Multimode Lyddane–Sachs–Teller relation for gate oxides

Result. Let N undamped polar modes respond to a field along a principal axis that symmetry fixes at all lattice frequencies. Then

ε_s/ε_∞ = ∏_j (ω_Lj/ω_Tj)², j = 1, …, N.

Here ε_s is the static relative permittivity along the axis at fixed cell shape, and ε_∞ is the relative permittivity with the ions held still. The ω_Tj are the transverse optical (TO) frequencies and the ω_Lj the longitudinal optical (LO) frequencies for a wave vector along the same axis.

Premises and conventions. The lattice is harmonic and stable, and wavelengths are long compared with the cell. ε_∞ is positive and constant over the lattice frequencies. E is the macroscopic field along the axis, and ε₀ is the vacuum permittivity. TO frequencies are the normal frequencies at E = 0. They are distinct and positive, numbered upward, and each mode has a nonzero polar strength.

The first three problems prove the relation. The last two apply it to a model of tetragonal HfO₂ with the field across c, that is, perpendicular to the c axis.

PROBLEM 1. Permittivity from the lattice energy

Let Q_j be mass-weighted mode coordinates, Z_j their mode charges and V the cell volume. The potential energy per cell in a field E is

U = ½ Σ_j ω_Tj² Q_j² − E Σ_j Z_j Q_j − ½ ε₀V(ε_∞ − 1)E².

Find the relative permittivity ε(ω).

Solution. The answer is

ε(ω) = ε_∞ + Σ_j S_j ω_Tj²/(ω_Tj² − ω²), with S_j = Z_j²/(ε₀V ω_Tj²).

Proof. The kinetic energy is ½ Σ_j (dQ_j/dt)², so the equation of motion is

d²Q_j/dt² = −∂U/∂Q_j = −ω_Tj² Q_j + Z_j E.

For a field of angular frequency ω the driven solution is Q_j = Z_j E/(ω_Tj² − ω²). The polarization follows from the same energy:

P = −(1/V) ∂U/∂E = ε₀(ε_∞ − 1)E + (1/V) Σ_j Z_j Q_j.

Inserting Q_j into ε = 1 + P/(ε₀E) gives the answer. At ω = 0 it becomes ε_s = ε_∞ + Σ_j S_j, so S_j is the contribution of mode j to the static permittivity.

PROBLEM 2. Number and order of the LO frequencies

Show which condition fixes the LO frequencies, how many there are, and where they lie.

Solution. The LO frequencies are the zeros of ε(ω). There are N of them, and they interlace with the TO frequencies:

ω_T1 < ω_L1 < ω_T2 < ω_L2 < … < ω_TN < ω_LN.

Proof. In a longitudinal wave along the axis, E is parallel to the wave vector. Because the axis is principal, the displacement field D = ε₀εE is parallel to it too. Without free charge the divergence of D vanishes, which for a nonzero wave vector along D requires D = 0. A wave with E ≠ 0 therefore needs ε(ω) = 0.

Put x = ω². Between the poles,

dε/dx = Σ_j S_j ω_Tj²/(ω_Tj² − x)² > 0.

From one pole to the next, ε rises from −∞ to +∞ and crosses zero once. This gives N − 1 zeros. Above the last pole ε rises from −∞ towards ε_∞ > 0 and crosses zero once more. Below the first pole every term of ε is positive, so no zero lies there. The total is N.

PROBLEM 3. Factorization and the product relation

Write ε(ω) in terms of ε_∞ and the TO and LO frequencies. Deduce ε_s and the contributions S_k.

Solution. The answers are

ε(ω) = ε_∞ ∏_j (ω_Lj² − ω²)/(ω_Tj² − ω²),

ε_s = ε_∞ ∏_j (ω_Lj/ω_Tj)²,

S_k = (ε_∞/ω_Tk²) ∏_j (ω_Lj² − ω_Tk²) / ∏_{j≠k} (ω_Tj² − ω_Tk²).

Proof. Multiply the sum of Problem 1 by ∏_j (ω_Tj² − x). The product is a polynomial in x of degree N with leading coefficient (−1)^N ε_∞. By Problem 2 it vanishes at the N distinct values x = ω_Lj². A polynomial of degree N is fixed by its N roots and its leading coefficient, so it equals ε_∞ ∏_j (ω_Lj² − x). Division by ∏_j (ω_Tj² − x) gives the first formula, and x = 0 gives the second.

For the third, multiply both forms of ε by ω_Tk² − x and let x approach ω_Tk². The sum leaves S_k ω_Tk². The product leaves ε_∞ ∏_j (ω_Lj² − ω_Tk²)/∏_{j≠k} (ω_Tj² − ω_Tk²). Equating the two proves the formula.

PROBLEM 4. How many modes respond across c

The structural model assumed for tetragonal HfO₂ has these properties:

• All Hf sites are equivalent by symmetry, and so are all O sites.
• Each Hf site lies on a fourfold rotoinversion axis along c and on mirror planes containing c.
• Each O site has a twofold axis along c and two perpendicular mirror planes containing c, and no further site symmetry.

Find the number of optical modes that symmetry allows to respond to a uniform field perpendicular to c, and show that every such direction is a principal axis.

Solution. Symmetry allows N = 2 for each field direction, and the permittivity is isotropic in the plane perpendicular to c.

Proof. Let e be a vector in that plane. A displacement pattern that transforms like e assigns to site R the displacement u_R = A_R e, with A_R a linear map. A symmetry operation g that leaves R in place requires g A_R g⁻¹ = A_R. The maps at equivalent sites follow from the map at one of them, so it suffices to count the free constants at one Hf and one O site.

The twofold rotation about c is present at both sites; at Hf it is the square of the rotoinversion. It reverses e and leaves displacements along c unchanged, so A_R has no component along c. What remains is a 2 × 2 matrix in the plane.

At Hf, the rotoinversion acts in the plane as a quarter turn. A matrix that commutes with a quarter turn has the form a·1 + b·J, where J is the quarter turn itself. A mirror reverses the sign of J, so b = 0. One constant, a, remains.

At O, take x and y along the normals of the two mirrors. Each mirror reverses one coordinate and so forbids off-diagonal elements. The matrix is diag(d₁, d₂), with two constants.

The patterns thus have three amplitudes. The choice a = d₁ = d₂ moves all atoms together. This is the rigid translation, which has zero frequency and, in a neutral cell, no mode charge. Two optical modes remain. The response to a uniform field E in the plane is itself a pattern of this kind with e parallel to E, so no other mode responds.

The permittivity tensor in the plane must also commute with the quarter turn and the mirror. By the argument used for Hf it is a multiple of the unit matrix, and each direction perpendicular to c is a principal axis.

PROBLEM 5. Tetragonal HfO₂ model with the field across c

A gate film of this model has its c axis in the film plane, so a field along the film normal is perpendicular to c. The assumed parameters are ε_∞ = 5 and the following wavenumbers, which are proportional to the frequencies:

Mode 1: TO 150 cm⁻¹, LO 250 cm⁻¹
Mode 2: TO 450 cm⁻¹, LO 650 cm⁻¹

Find ε_s, the contribution of each mode, and the areal charge on the gate at a drop of 1 V across a film of 5 nm.

Solution. The model gives ε_s = 29.0, with S₁ = 19.8 and S₂ = 4.22. The gate charge is 3.20 × 10¹³ elementary charges per cm².

Proof. The assumed wavenumbers interlace as Problem 2 demands. With N = 2 the relation reads

ε_s = ε_∞ (ω_L1/ω_T1)² (ω_L2/ω_T2)².

The two squared ratios are 2.78 and 2.09. Their product is ε_s/ε_∞ = 5.80, and multiplication by ε_∞ gives ε_s.

The contributions follow from Problem 3:

S₁ = ε_∞ (ω_L1² − ω_T1²)(ω_L2² − ω_T1²)/[ω_T1² (ω_T2² − ω_T1²)],

S₂ = ε_∞ (ω_L1² − ω_T2²)(ω_L2² − ω_T2²)/[ω_T2² (ω_T1² − ω_T2²)].

The sum ε_∞ + S₁ + S₂ reproduces ε_s. In this model the lower mode contributes more than the upper one.

A single factor of the product does not give the contribution of its mode. The first pair taken alone would give ε_∞[(ω_L1/ω_T1)² − 1] = 8.89. The true S₁ is this value times (ω_L2² − ω_T1²)/(ω_T2² − ω_T1²), which exceeds 1 because ω_L2 > ω_T2.

The plot below shows S₁, S₂ and the value from the first pair alone as the LO wavenumber of mode 2 varies, with ε_∞ = 5, the TO wavenumbers 150 and 450 cm⁻¹ and the LO wavenumber of mode 1, 250 cm⁻¹, held fixed. Raising the upper LO wavenumber increases not only S₂ but also S₁, while the value from the first pair stays constant.

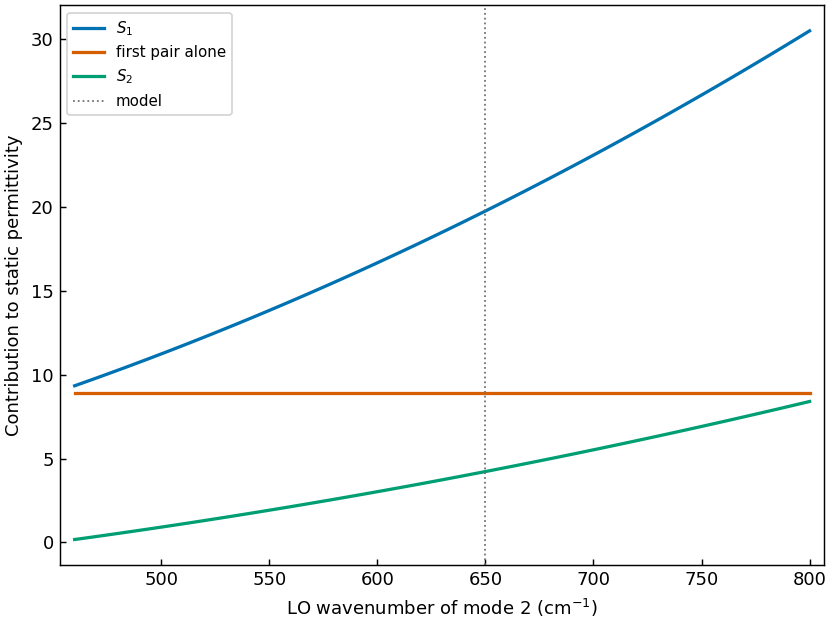

The LO frequencies can be checked through the equations of motion. The condition D = 0 gives E = −Σ_j Z_j Q_j/(ε₀ε_∞V). Inserted into Problem 1, it yields the matrix

K_ij = ω_Ti² δ_ij + Z_i Z_j/(ε₀ε_∞V),

where δ_ij is 1 for i = j and 0 otherwise. Its eigenvalues are the squared LO frequencies. With Z_j² = ε₀V S_j ω_Tj² and the values of S₁ and S₂ above, the eigenvalues return the two assumed LO wavenumbers.

For a uniform static field E = U_g/t, with U_g the voltage drop and t the thickness, the charge per area is D = ε₀ε_s U_g/t. Division by the elementary charge gives the stated number.